\section{Critical temperature difference for thermomigration in a confined joint}

A solder joint fills the space between two pads at heights $x=0$ and $x=H$. The pads are held at the temperatures $T_{\mathrm c}$ and $T_{\mathrm h}>T_{\mathrm c}$. Atoms driven along the temperature gradient cannot leave through the pads, so they build up a stress that opposes the drive. The derivation below finds the temperature difference up to which this stress can stop the migration.

\subsection{Premises and sign conventions}

\begin{enumerate}
\item The joint is solid and is modelled as one diffusing species with constant atomic volume $\Omega$. Temperature, stress and flux are uniform over each cross-section, whose area $A(x)$ is positive and smooth, also at the pads.
\item The temperature profile $T(x)$ is steady, with $T'(x)>0$, $T(0)=T_{\mathrm c}$ and $T(H)=T_{\mathrm h}$. A prime denotes the derivative with respect to $x$.
\item The hydrostatic stress $\sigma$ is one third of the trace of the stress tensor and is positive in tension. Sources and sinks of vacancies keep the atoms in local equilibrium with this stress.
\item The effective heat of transport $Q^*$ is constant and is defined by the whole thermal force on an atom at uniform stress, $-Q^*T'/T$. A positive $Q^*$ thus drives atoms towards the cold pad.
\item Both pads and the side surface block atoms. The surroundings confine the joint, so that $n$ atoms added per unit volume change the stress by $-B\Omega n$, with a constant effective modulus $B>0$.
\item Migration starts at $t=0$ from a uniform stress $\sigma_0$, with the temperature profile already established.
\item The joint holds any stress difference between its pads whose magnitude is below $\Delta\sigma_{\max}$. At $\Delta\sigma_{\max}$ the stress is relieved, by plastic flow or by the opening of a void.
\end{enumerate}

\subsection{Flux of atoms}

When an atom is inserted into material under the tension $\sigma$, the material expands by $\Omega$ and the load does the work $\Omega\sigma$. To first order in the stress, the chemical potential per atom is therefore
\begin{equation}
\mu(T,\sigma)=\mu_0(T)-\Omega\sigma .
\label{eq:mu}
\end{equation}
The mechanical force on an atom is the negative gradient of $\mu$ taken at constant temperature, which is $+\Omega\sigma'$. The thermal force is $-Q^*T'/T$ by premise 4. With the concentration $C$ of atoms, their diffusivity $D$ and the Boltzmann constant $k_{\mathrm B}$, linear transport gives the flux density
\begin{equation}
J=M\left(\Omega\sigma'-Q^*\frac{T'}{T}\right),\qquad
M=\frac{CD}{k_{\mathrm B}T}>0 .
\label{eq:flux}
\end{equation}
The factor $M$ is taken as a smooth function of $x$ that does not change with time. The number of atoms that cross a section per unit time, counted positive towards the hot pad, is $I=AJ$. Blocking pads require
\begin{equation}
I(0,t)=I(H,t)=0\qquad (t>0).
\label{eq:block}
\end{equation}

\subsection{Stress difference at any time}

Division of $I$ by $AM$ and integration from pad to pad gives
\begin{equation}
\int_0^H\frac{I}{AM}\,dx
=\Omega\int_0^H\sigma'\,dx-Q^*\int_0^H\frac{T'}{T}\,dx .
\end{equation}
Both integrals on the right depend on end values alone, because $T'/T=(\ln T)'$ and $Q^*$ and $\Omega$ are constant. With
\begin{equation}
\Delta\sigma(t)=\sigma(H,t)-\sigma(0,t),\qquad
\ell=\ln\frac{T_{\mathrm h}}{T_{\mathrm c}},
\end{equation}
the relation becomes
\begin{equation}
\Omega\,\Delta\sigma(t)=Q^*\ell+\int_0^H\frac{I}{AM}\,dx .
\label{eq:balance}
\end{equation}
If the flow vanishes everywhere, the stress difference is
\begin{equation}
\Delta\sigma_\infty=\frac{Q^*}{\Omega}\ln\frac{T_{\mathrm h}}{T_{\mathrm c}} .
\label{eq:final}
\end{equation}
For $Q^*>0$ the hot end is then more tensile than the cold end, as the transfer of atoms to the cold end demands.

Equation~\eqref{eq:final} describes a state without flow. It remains to show that the joint approaches this state, and that the stress difference does not exceed $|\Delta\sigma_\infty|$ on the way.

\subsection{Approach to the state without flow}

Conservation of atoms in a slice of the joint reads $A\,\partial n/\partial t=-\partial I/\partial x$. With premise 5 this becomes
\begin{equation}
\frac{\partial\sigma}{\partial t}=\frac{B\Omega}{A}\frac{\partial I}{\partial x}.
\label{eq:stressrate}
\end{equation}
The thermal force is constant in time, so the time derivative of $I=AJ$ from Eq.~\eqref{eq:flux} contains the stress term alone:
\begin{equation}
\frac{1}{AM\Omega}\frac{\partial I}{\partial t}
=\frac{\partial}{\partial x}\left(\frac{B\Omega}{A}\frac{\partial I}{\partial x}\right).
\label{eq:flow}
\end{equation}
Take $Q^*>0$ first. The initial stress is uniform, hence
\begin{equation}
I(x,0)=-AMQ^*\frac{T'}{T}<0\qquad(0<x<H).
\end{equation}

\paragraph{The flow keeps its sign.} Let $I_+=\max(I,0)$. Multiplication of Eq.~\eqref{eq:flow} by $I_+$, integration over $x$ and one integration by parts give
\begin{equation}
\frac{d}{dt}\int_0^H\frac{I_+^2}{2AM\Omega}\,dx
=-\int_0^H\frac{B\Omega}{A}\left(\frac{\partial I_+}{\partial x}\right)^2dx\le 0 .
\end{equation}
The boundary terms vanish by Eq.~\eqref{eq:block}. The integral on the left is not negative, starts from zero and cannot grow. It therefore stays zero, and $I\le 0$ at all times. Equation~\eqref{eq:balance} then yields
\begin{equation}
\Delta\sigma(t)\le\Delta\sigma_\infty .
\label{eq:upper}
\end{equation}

\paragraph{The stress difference does not fall.} Since $I\le0$ inside the joint and $I=0$ at the pads, the slope $\partial I/\partial x$ is not positive at $x=0$ and not negative at $x=H$. By Eq.~\eqref{eq:stressrate},
\begin{equation}
\frac{d\,\Delta\sigma}{dt}
=B\Omega\left[\frac{1}{A}\frac{\partial I}{\partial x}\right]_{x=H}
-B\Omega\left[\frac{1}{A}\frac{\partial I}{\partial x}\right]_{x=0}\ge 0 .
\label{eq:monotone}
\end{equation}
The stress difference starts from zero, so $0\le\Delta\sigma(t)\le\Delta\sigma_\infty$.

\paragraph{The flow dies out.} Multiplication of Eq.~\eqref{eq:flow} by $I$ itself and the same integration by parts give
\begin{equation}
\frac{dW}{dt}=-P,\qquad
W=\int_0^H\frac{I^2}{2AM\Omega}\,dx,\qquad
P=\int_0^H\frac{B\Omega}{A}\left(\frac{\partial I}{\partial x}\right)^2dx .
\end{equation}
Because $I(0,t)=0$, the Cauchy--Schwarz inequality gives
\begin{equation}
I(x,t)^2=\left(\int_0^x\frac{\partial I}{\partial x'}\,dx'\right)^2
\le H\int_0^H\left(\frac{\partial I}{\partial x'}\right)^2dx' .
\end{equation}
The functions $A$ and $M$ are bounded and bounded away from zero. Hence there is a finite time $\tau$, set by $H$, $A$, $M$, $B$ and $\Omega$, with $W\le\tau P$. It follows that $dW/dt\le-W/\tau$ and $W(t)\le W(0)\,e^{-t/\tau}$. A second use of the Cauchy--Schwarz inequality bounds the last term of Eq.~\eqref{eq:balance}:
\begin{equation}
\left|\int_0^H\frac{I}{AM}\,dx\right|
\le\sqrt{2W}\left(\int_0^H\frac{\Omega}{AM}\,dx\right)^{1/2}\longrightarrow 0 .
\end{equation}
Thus $\Delta\sigma(t)$ tends to $\Delta\sigma_\infty$.

For $Q^*<0$, the flow and the stress change $\sigma-\sigma_0$ reverse sign, because the equations are linear and their source is proportional to $Q^*$. In both cases $|\Delta\sigma(t)|$ rises from zero towards $|\Delta\sigma_\infty|$ without exceeding it.

\subsection{Critical condition}

If $|\Delta\sigma_\infty|<\Delta\sigma_{\max}$, the stress difference stays below its limit at all times and the flow dies out. This condition is
\begin{equation}
\boxed{\;|Q^*|\ln\frac{T_{\mathrm h}}{T_{\mathrm c}}<\Omega\,\Delta\sigma_{\max}\;}
\label{eq:criterion}
\end{equation}

If the left side is larger than the right side, $|\Delta\sigma(t)|$ tends to a value above $\Delta\sigma_{\max}$ and reaches $\Delta\sigma_{\max}$ after a finite time. Stress relief then holds $|\Delta\sigma|\le\Delta\sigma_{\max}$. As long as the flux obeys Eq.~\eqref{eq:flux}, Eq.~\eqref{eq:balance} gives
\begin{equation}
\left|\int_0^H\frac{I}{AM}\,dx\right|
\ge|Q^*|\ell-\Omega\,\Delta\sigma_{\max}>0 ,
\end{equation}
so the flow cannot vanish throughout the joint. In this model, stress therefore stops the migration if the left side of condition~\eqref{eq:criterion} is smaller than the right side, and cannot stop it if the left side is larger. Equality of the two sides defines the critical temperature difference.

The condition restricts the ratio of the pad temperatures. To express it as a temperature difference, one temperature must be specified. With
\begin{equation}
\theta=\frac{\Omega\,\Delta\sigma_{\max}}{|Q^*|},
\end{equation}
the critical ratio is $T_{\mathrm h}/T_{\mathrm c}=e^\theta$. The critical difference $\Delta T^*$ is
\begin{equation}
\Delta T^*=
\begin{cases}
T_{\mathrm c}\,(e^{\theta}-1) & \text{for a given cold-end temperature},\\[2pt]
T_{\mathrm h}\,(1-e^{-\theta}) & \text{for a given hot-end temperature},\\[2pt]
2T_{\mathrm m}\tanh(\theta/2) & \text{for a given } T_{\mathrm m}=(T_{\mathrm h}+T_{\mathrm c})/2 .
\end{cases}
\label{eq:dT}
\end{equation}
The last line follows from $(T_{\mathrm h}-T_{\mathrm c})/(T_{\mathrm h}+T_{\mathrm c})=(e^\theta-1)/(e^\theta+1)$. In each case $\ln(T_{\mathrm h}/T_{\mathrm c})$ increases with $T_{\mathrm h}-T_{\mathrm c}$, so condition~\eqref{eq:criterion} is equivalent to $T_{\mathrm h}-T_{\mathrm c}<\Delta T^*$.

\subsection{Role of the joint height}

Neither $H$ nor $A(x)$ enters Eq.~\eqref{eq:dT} when $\Delta\sigma_{\max}$ is the same for the joints compared. The height returns when the heat flux is prescribed instead of the pad temperatures. In a column of uniform cross-section and constant thermal conductivity $\kappa$, without internal heat sources, the heat flux density has the magnitude $q=\kappa(T_{\mathrm h}-T_{\mathrm c})/H$. For a given cold-end temperature the condition becomes
\begin{equation}
qH<\kappa T_{\mathrm c}\,(e^\theta-1).
\label{eq:qH}
\end{equation}

Electromigration in an isothermal joint has the same structure. Let the force on an atom be $Z^*e\mathcal E$, with constant effective charge number $Z^*$, elementary charge $e$ and electric field $\mathcal E$ along $x$. Zero flux requires $\Omega\sigma'+Z^*e\mathcal E=0$. Integration from pad to pad gives $\Omega|\Delta\sigma|=|Z^*|eV$, where $V$ is the magnitude of the voltage across the joint. Stress can balance the electric force if
\begin{equation}
|Z^*|\,eV<\Omega\,\Delta\sigma_{\max} .
\end{equation}
In a uniform column of resistivity $\rho$ that carries the current density $j$, $V=\rho jH$ and
\begin{equation}
jH<\frac{\Omega\,\Delta\sigma_{\max}}{|Z^*|\,e\rho} .
\label{eq:jH}
\end{equation}
The temperature difference thus corresponds to the voltage, and the product $qH$ corresponds to the current--length product $jH$. Both mechanisms have a limit free of $H$ when the end values are prescribed, and a limit on a product with $H$ when the flux is prescribed.

\subsection{Stress at each end}

Multiplication of Eq.~\eqref{eq:stressrate} by $A$ and integration over $x$ show that $\int_0^H A\sigma\,dx$ is constant, because $I$ vanishes at both pads. In the state without flow, $\sigma-(Q^*/\Omega)\ln T$ is uniform. These two statements fix the final profile:
\begin{equation}
\sigma_\infty(x)=\sigma_0+\frac{Q^*}{\Omega}
\left[\ln T(x)-\langle\ln T\rangle\right],\qquad
\langle f\rangle=\frac{\int_0^H A f\,dx}{\int_0^H A\,dx}.
\label{eq:profile}
\end{equation}
The shape of the joint affects how the stress difference is divided between tension and compression, but not the difference itself.

\subsection{Numerical illustration: a Sn--Ag--Cu ball between board and package}

A Sn--Ag--Cu ball of height $H=$ 0.5 mm and largest radius $R=$ 0.35 mm joins a package to a board. The cold pad is at 380 K and the hot pad at 390 K. The ball is represented by the one-species model above, with an assumed atomic volume $\Omega=$ 0.027 nm$^3$, an assumed heat of transport $Q^*=$ 30 meV per atom and an assumed limit $\Delta\sigma_{\max}=$ 20 MPa. The results are those of the model with these parameters.

The final stress difference from Eq.~\eqref{eq:final} is
\begin{equation}
\Delta\sigma_\infty=\frac{Q^*}{\Omega}\ln\frac{T_{\mathrm h}}{T_{\mathrm c}}
=\text{4.62 MPa}.
\end{equation}
It lies below $\Delta\sigma_{\max}$, so stress stops the thermomigration.

For the stress at each end, the ball is taken as a sphere cut off by two equal pads. With $u=2x/H-1$ and $b=H/(2R)$, its cross-section is $A=\pi R^2(1-b^2u^2)$. Heat flows from pad to pad with constant conductivity, without internal sources and without loss through the side surface. Then $A\,dT/du$ is constant, and the pad temperatures give
\begin{equation}
T(u)=\frac{T_{\mathrm h}+T_{\mathrm c}}{2}
+\frac{T_{\mathrm h}-T_{\mathrm c}}{2}\,
\frac{\operatorname{artanh}(bu)}{\operatorname{artanh}b} .
\end{equation}
The volume average in Eq.~\eqref{eq:profile} becomes
\begin{equation}
\langle\ln T\rangle=\frac{1}{2-2b^2/3}\int_{-1}^{1}(1-b^2u^2)\ln T(u)\,du .
\end{equation}
Relative to $\sigma_0$, the hot end gains a tension of 2.30 MPa and the cold end a compression of 2.32 MPa.

For the critical difference, $\theta=$ 0.112. With the cold pad kept at 380 K, the first line of Eq.~\eqref{eq:dT} gives
\begin{equation}
\Delta T^*=T_{\mathrm c}\,(e^\theta-1)=\text{45.2 K},
\end{equation}
which corresponds to a hot-pad temperature of 425 K. Across the height of 0.5 mm, this is a mean gradient of 90.4 K/mm. If all dimensions of the ball are doubled at the same $\Delta\sigma_{\max}$, the critical temperature difference is unchanged and the critical mean gradient falls to 45.2 K/mm.

The temperature difference across the ball, 10 K, lies below the critical difference $\Delta T^*$ for all three stress limits plotted, at the assumed $Q^*=$ 30 meV. The curves show $\Delta T^*$ against $Q^*$ with $T_{\mathrm c}=$ 380 K and $\Omega=$ 0.027 nm$^3$ held fixed, and stress stops the migration below each curve. A larger heat of transport lowers $\Delta T^*$, and a higher stress limit raises it.

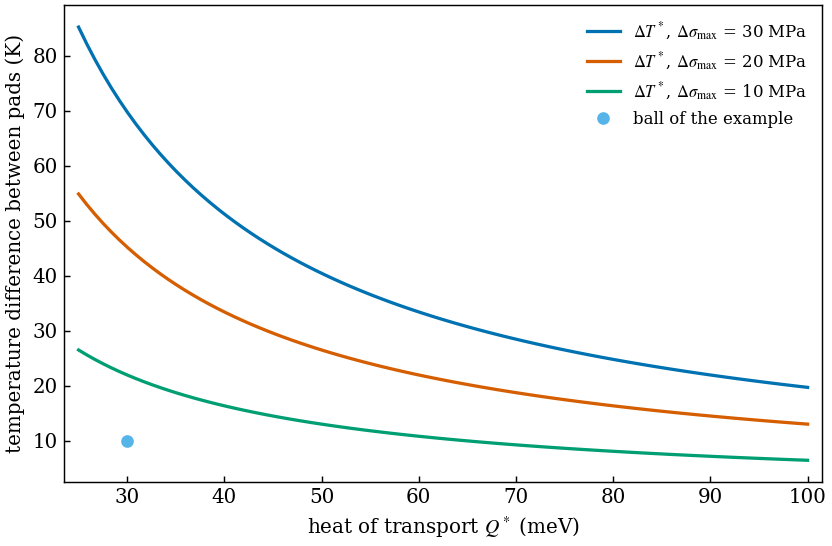

